# When the mechanical limit catches up: the cross derivative at a critical azeotrope

I want to know what the statement "a mixture loses diffusional stability before mechanical stability" needs, and what becomes of it near a critical azeotrope of the CO₂–ethane kind. The assumption under inspection is that pressure responds to composition at fixed temperature and volume.

## Where the assumption enters

Let $a(T,v,x)$ be the molar Helmholtz energy, with $x$ the mole fraction of CO₂. Subscripts are partial derivatives in these variables, so $P=-a_v$ and $a_{xv}=-(\partial P/\partial x)_{T,v}$. I take $a$ to be smooth and the molar heat capacity $c_v$ to be positive and finite, which leaves the volume and composition conditions to examine.

With $g=a+Pv$, the first derivative at fixed $T,P$ is $g_x=a_x$. Holding $P$ fixed requires $a_{vv}\,dv+a_{xv}\,dx=0$. Differentiating once more gives

$$g_{xx}=a_{xx}-\frac{a_{xv}^2}{a_{vv}},\qquad D\equiv a_{vv}\,g_{xx}=a_{vv}a_{xx}-a_{xv}^2 .$$

I start from a state with $a_{vv}>0$ and $g_{xx}>0$ and follow a continuous path to the first point where $D=0$. Before that point $a_{vv}a_{xx}>a_{xv}^2\ge 0$, so $a_{vv}$ cannot have vanished. At the point itself,

$$a_{vv}a_{xx}=a_{xv}^2 .$$

Here the assumption does its work. If $a_{xv}\neq0$, neither factor on the left is zero. Then $a_{vv}$ is still positive and $g_{xx}=0$: diffusional instability comes first. The compressibility $\kappa_T=1/(v\,a_{vv})$ at fixed $x$ is finite there, and so is

$$c_P=c_v+\frac{T\,(\partial P/\partial T)_{v,x}^2}{a_{vv}} .$$

If $a_{xv}=0$ while $a_{xx}>0$, the same equation forces $a_{vv}=0$. The mechanical coefficient vanishes, and $g_{xx}$ becomes an expression of the form $0/0$ whose limit I have to work out.

## A model with a critical azeotrope

I use a van der Waals mixture with one excluded volume $b$ for both species:

$$a=RT\left[x\ln x+(1-x)\ln(1-x)\right]-RT\ln\frac{v-b}{v_0}-\frac{w(x)}{v}+(1-x)\varphi_1(T)+x\varphi_2(T),$$

$$w=w_0\left(1+k\xi^2\right),\qquad \xi=x-x^* .$$

Here $v_0$ is a reference volume, and $\varphi_1,\varphi_2$ carry the pure-species thermal terms. The attraction parameter has a minimum at $x^*$, so $k>0$.

At $x^*$ the derivative $w'$ is zero, and $a_x$ does not depend on $v$. Two volumes at $x^*$ with equal $P$ and equal $g$ therefore have equal chemical potentials, $g-xa_x$ and $g+(1-x)a_x$, for both species. This is an azeotrope. It ends at the van der Waals critical point of the composition $x^*$:

$$v=3b,\qquad T^*=\frac{8w_0}{27Rb}.$$

My assumed parameters are $x^*=$ 0.6, $k=$ 0.2, $T^*=$ 290 K and $b=$ 50 cm³/mol. The numbers below belong to this model, not to the real mixture.

## The first correction

I cool the homogeneous fluid at $v=3b$ and fixed $x$, keeping it homogeneous even where it is metastable. Differentiating the model and eliminating $w_0$ gives

$$a_{vv}=\frac{R(T-T_m)}{4b^2},\qquad T_m=T^*(1+k\xi^2),$$

$$a_{xv}=\frac{3RT^*k\xi}{4b},\qquad a_{xx}=\frac{RT}{x(1-x)}-\frac94kRT^* .$$

The mechanical limit is $T_m$. The diffusional limit $T_s$ follows from $D=0$. With $t=(T_s-T_m)/T^*$ and $q=x(1-x)$,

$$t^2+Bt-C=0,\qquad B=1+k\xi^2-\frac94kq,\qquad C=\frac94k^2q\,\xi^2,$$

$$t=\frac{-B+\sqrt{B^2+4C}}{2}.$$

The larger root is the one met first on cooling. For $\xi\ne0$ it is positive, because $C>0$.

At $\xi=0$, I need $a_{xx}>0$ at $T^*$, which means $\frac94kq^*<1$ with $q^*=x^*(1-x^*)$. The left side is 0.108 here, so the condition holds. Then $t=0$ and the two limits coincide. Expanding about this point,

$$T_s-T_m=\frac{\frac94k^2q^*}{1-\frac94kq^*}\,T^*\xi^2+O(\xi^3).$$

This is the correction I was after. The lead of the diffusional limit closes quadratically in the distance from the azeotropic composition. One power of $\xi$ comes from each factor $a_{xv}$.

## How large it is

On the diffusional spinodal,

$$\kappa_T=\frac{4b}{3R(T_s-T_m)} .$$

| $\xi$ | $T_s-T_m$, full root (K) | leading term (K) | $\kappa_T$ at $T_s$ (MPa⁻¹) |
|---|---|---|---|
| 0.02 | 0.00275 | 0.00281 | 2910 |
| 0.05 | 0.0165 | 0.0176 | 485 |
| 0.1 | 0.0604 | 0.0702 | 133 |
| 0.2 | 0.178 | 0.281 | 45.0 |

In all four rows the leading term exceeds the full root. On this side of $x^*$ the product $q$ falls as $\xi$ grows, which lowers $C$ and raises $B$; the term $k\xi^2$ raises $B$ further.

The expansion of $T_s-T_m$ about $\xi=0$ is plotted against the full root on both sides of the azeotrope, at $v=3b$ with $x^*=$ 0.6, $k=$ 0.2 and $T^*=$ 290 K. Both curves fall to zero at $\xi=0$. Towards larger $x$ the full root drops clearly below the parabola, while towards smaller $x$ the two stay close together.

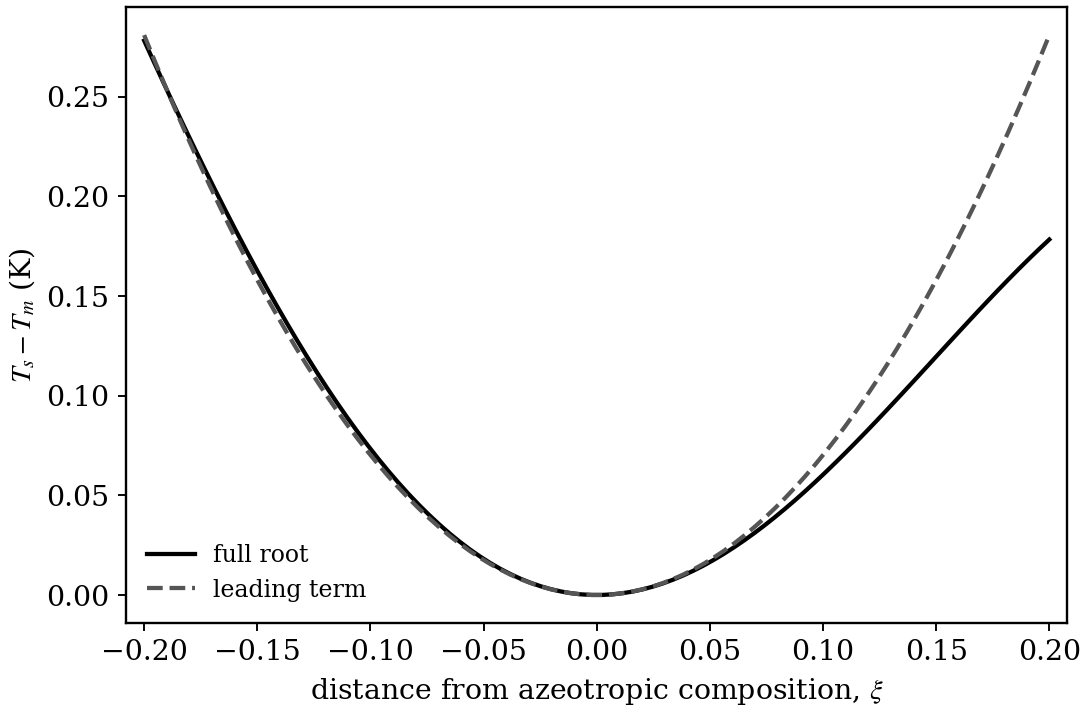

The heat capacity tells the same story. At $v=3b$ the model has $(\partial P/\partial T)_{v,x}=R/(2b)$, so

$$c_P-c_v=\frac{RT}{T-T_m}.$$

At $\xi=$ 0.1 this reaches 4810 $R$ on the spinodal. It is finite, as the theorem says, but it is set by the small gap in the denominator.

## What I would see on cooling

The diffusional coefficient along the path is

$$\frac{g_{xx}}{a_{xx}}=1-\frac{\delta(T)}{T-T_m},\qquad \delta(T)=\frac{9RT^{*2}k^2\xi^2}{4a_{xx}(T)} .$$

It has fallen to half of $a_{xx}$ when $T-T_m=2\delta$, and to zero when $T-T_m=\delta$. For $\xi=$ 0.1, at 1 K above the mechanical limit, the ratio is still 0.940. A temperature scan that stopped there would show most of $a_{xx}$ intact, although the diffusional limit lies between that temperature and $T_m$.

At $\xi=0$ the numerator of $\delta$ is zero, so $g_{xx}=a_{xx}$ all the way down to $T^*$. Its limit is

$$g_{xx}\to RT^*\left(\frac1{q^*}-\frac94k\right),$$

which is 3.72 $RT^*$ for my parameters. Along the spinodal, by contrast, $g_{xx}=0$ at every $\xi\neq0$, and these points also run into $T^*$ as $\xi\to0$. So $g_{xx}$ has no single limit at the critical azeotrope: its value depends on the direction of approach.

My reading is therefore this. For $a_{xv}\ne0$ at the first zero of $D$, the order "diffusional first" is strict, and $\kappa_T$ and $c_P$ at fixed $x$ stay finite. At the critical azeotrope of the model the order is lost: $a_{vv}$ vanishes while $g_{xx}$, followed at fixed $x^*$, stays positive, and both $\kappa_T$ and $c_P$ diverge as $1/(T-T^*)$. Beside it the order is restored, with a margin proportional to $\xi^2$ at leading order.